Closing law for bandgap-selective lateral undercut: notes in the margin

Premises and symbols. A long bar contains a buried layer that fills −w < x < w between two etched edges. Light is absorbed in this layer alone and creates g holes per volume and time, uniformly and steadily. The layer is n-type, neutral and field-free. Its excess holes, of density p, diffuse with coefficient D and recombine at the rate p/τ, so L = √(Dτ). No holes cross the top and bottom faces. Electrons are drained elsewhere, the electrolyte supplies reactants without limit, and there is no etching in the dark. N is the number of formula units per volume, and z is the number of holes that dissolves one of them.

PROBLEM 1. Beside the line "perfect hole use, hence p = 0 at the edge"

Hold w fixed. Let each edge consume holes at the rate S p(w) per area, where S is a velocity. Find the steady flux J into one edge, and show what perfect use does to p(w).

Solution. The steady balance is

D p″ − p/τ + g = 0.

The bar is symmetric, so p is even in x:

p = gτ [1 − A cosh(x/L)].

The outward flux at x = w is −D p′(w). Since Dτ = L², this is

J = g L A sinh(w/L).

Setting J = S p(w) gives

A = Sτ / [Sτ cosh(w/L) + L sinh(w/L)],

J = g L tanh(w/L) / [1 + (L/(Sτ)) tanh(w/L)].

Perfect use contains two separate statements. First, the edge takes up holes without resistance, S → ∞. Then A → 1/cosh(w/L), so p(w) → 0 while the product S p(w) stays finite:

J = g L tanh(w/L).

A vanishing density at the edge is therefore compatible with a nonzero flux, because the flux is set by the slope of p. Second, every hole taken up there dissolves material, and none is lost to surface recombination. This second statement is used in Problem 2.

Check by counting. The half-bar generates g w holes per edge area and time. Recombination removes

(1/τ) ∫₀ʷ p dx = g [w − L tanh(w/L)],

and the difference is J. The fraction of holes that etch is thus

η = J/(g w) = (L/w) tanh(w/L).

PROBLEM 2. Beside the line "the flux gives the etch rate"

Turn J into an edge speed. Show why neither the layer thickness nor a factor of 2 for the two edges appears.

Solution. Let the layer have thickness d, and take a length b along the bar. In a time dt one edge receives J b d dt holes. It retreats by −dw and loses N b d (−dw) formula units, which cost z holes each. Hence

z N b d (−dw) = J b d dt.

The area b d cancels, and

dw/dt = −(g L/(z N)) tanh(w/L).

The coordinate w is the half-width, and J is the flux into one edge from its own half of the bar. The full width 2w shrinks twice as fast because both edges move. Inserting a further 2 in the equation for w would count the second edge twice.

PROBLEM 3. Beside the line "use the steady profile although the edge moves"

The profile of Problem 1 was found for fixed w. Identify the parameter that permits its use at a moving edge, and find the exact speed for a very wide bar as a test.

Solution. Measure time by θ = g t/(z N) and density by q = p/(gτ). The time-dependent hole balance becomes

ε ∂q/∂θ = L² ∂²q/∂x² − q + 1, with ε = gτ/(z N).

The edge conditions become q = 0 and dw/dθ = L² ∂q/∂x at x = w. They do not contain ε. Because p vanishes at the edge, the moving edge sweeps up no stored holes beyond the diffusion flux. The steady profile is therefore the limit ε → 0, with a profile at t = 0 that is already the steady one for the initial width.

For the test, let the bar be so wide that one edge does not feel the other, and let 0 < ε < 1. The edge retreats at constant speed v, and s is the distance from it into the layer. In the moving frame

D p″ + v p′ − p/τ + g = 0,

with primes now denoting d/ds. The solution that vanishes at s = 0 and stays bounded is

p = gτ (1 − e^(−κs)), with D κ² − v κ − 1/τ = 0 and κ > 0.

The hole count at the edge is z N v = D p′(0) = gτ D κ, or v = ε D κ. Substitution gives D κ² (1 − ε) = 1/τ, hence

v = (g L/(z N)) / √(1 − ε).

For ε → 0 this is the speed of Problem 2 with tanh(w/L) → 1.

PROBLEM 4. Beside the line "integration yields the closing law"

Integrate the edge equation from half-width w₀ at t = 0. Find the time needed to reach a chosen w, and decide whether the layer closes in finite time.

Solution. Separate the variables:

(1/L) coth(w/L) dw = −(g/(z N)) dt.

The left side is the differential of ln sinh(w/L). The factor 1/L is supplied by the chain rule, which is why L does not appear in the exponent below. Integration gives

sinh(w/L) = sinh(w₀/L) exp(−g t/(z N)).

This is the closing law. Solved for time, with T = z N/g, it reads

t = T ln[sinh(w₀/L)/sinh(w/L)].

Writing sinh u = e^u (1 − e^(−2u))/2 splits this time into two parts:

t = T (w₀ − w)/L + T ln[(1 − e^(−2w₀/L)) / (1 − e^(−2w/L))].

The first part is the time at the constant speed L/T. The second is the delay that arises when the two edges draw on the same holes. It is positive for w < w₀ and grows without bound as w → 0. The law therefore gives no finite closing time.

Two limits follow. While w ≫ L, the edge moves linearly, w ≈ w₀ − L t/T. For L → ∞ at fixed w₀, the law becomes w = w₀ exp(−t/T): every hole etches, and the supply of holes shrinks in proportion to the layer that is left.

PROBLEM 5. Beside the line "undercut the cavity and stop on a narrow support"

A bar-shaped microdisk cavity rests on an InGaN layer. The photon energy lies above the gap of this layer and below the gaps of its neighbours. The bar is 2000 nm wide, and an InGaN wall 100 nm wide is to remain under its straight section. Find the etch time, and the wall widths that result if g is 5 % too high or too low during that time.

The model layer has these assumed parameters:
D = 0.1 cm²/s
τ = 1 ns
g = 10²¹ cm⁻³ s⁻¹
N = 4 × 10²² cm⁻³

Dissolution is assumed to follow, with M = In or Ga,

MN + 3 h⁺ → M³⁺ + ½ N₂,

so z = 3.

Solution. The lengths are L = √(Dτ) = 100 nm, w₀ = 1000 nm and w = 50 nm. Thus w₀/L = 10, and L is short compared with the initial half-width. The parameter of Problem 3 is ε = 8.33 × 10⁻¹², so the limit ε → 0 applies.

The time scale is T = z N/g = 120 s, and the initial edge speed is (L/T) tanh(w₀/L) = 0.833 nm/s. The closing law gives the etch time

t = T ln[sinh(w₀/L)/sinh(w/L)] = 1200 s.

Of this, 1140 s is the time at constant speed L/T, and 55.0 s is the delay from shared holes. At the stop the edge speed has fallen to 0.385 nm/s. The fraction η of holes that etch has meanwhile risen from 0.100 to 0.924.

An error in g multiplies the exponent of the law. With the same etch time and a relative error δ,

w = L arsinh{ sinh(w₀/L) exp[−(1 + δ) t/T] }.

For g too high by 5 % the wall is 2w = 62.3 nm wide. For g too low by 5 % it is 155 nm wide. The deviation is larger on the wide side, because tanh(w/L) falls as the wall narrows and each further dose removes less width.

How does the wall width near the planned stop depend on the etch time and on an error in g? The plot shows 2w from the closing law for g as assumed and for g too high or too low by 5 %, with w₀ = 1000 nm and L = 100 nm held fixed. All three curves flatten as the wall narrows, and at the planned stop the curve for low g lies farther from the intended width than the curve for high g.

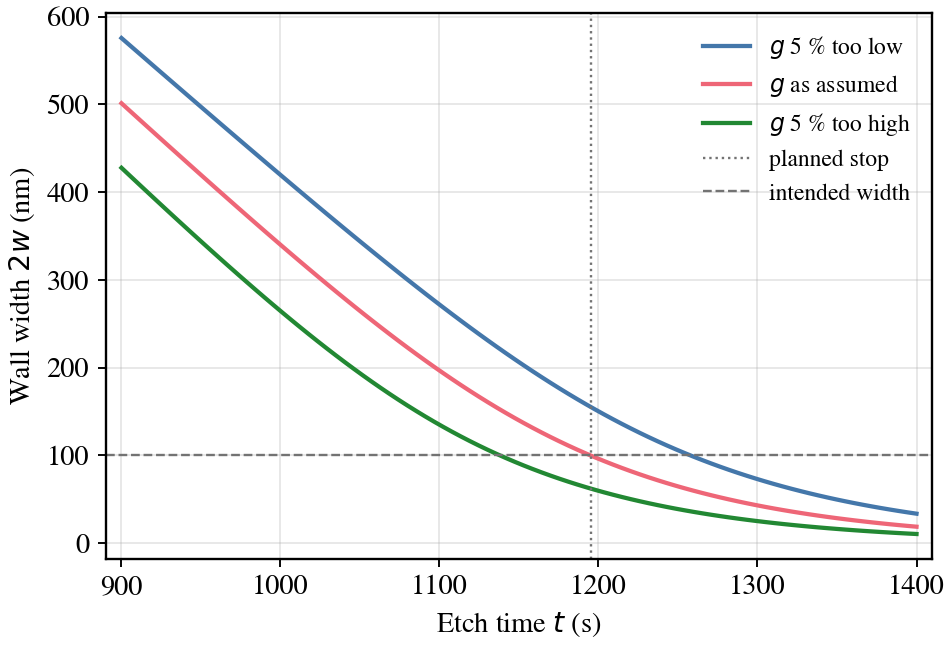

These times and widths belong to the model with its assumed parameters. For the straight section of the bar, the result is

sinh(w/L) = sinh(w₀/L) exp(−g t/(z N)).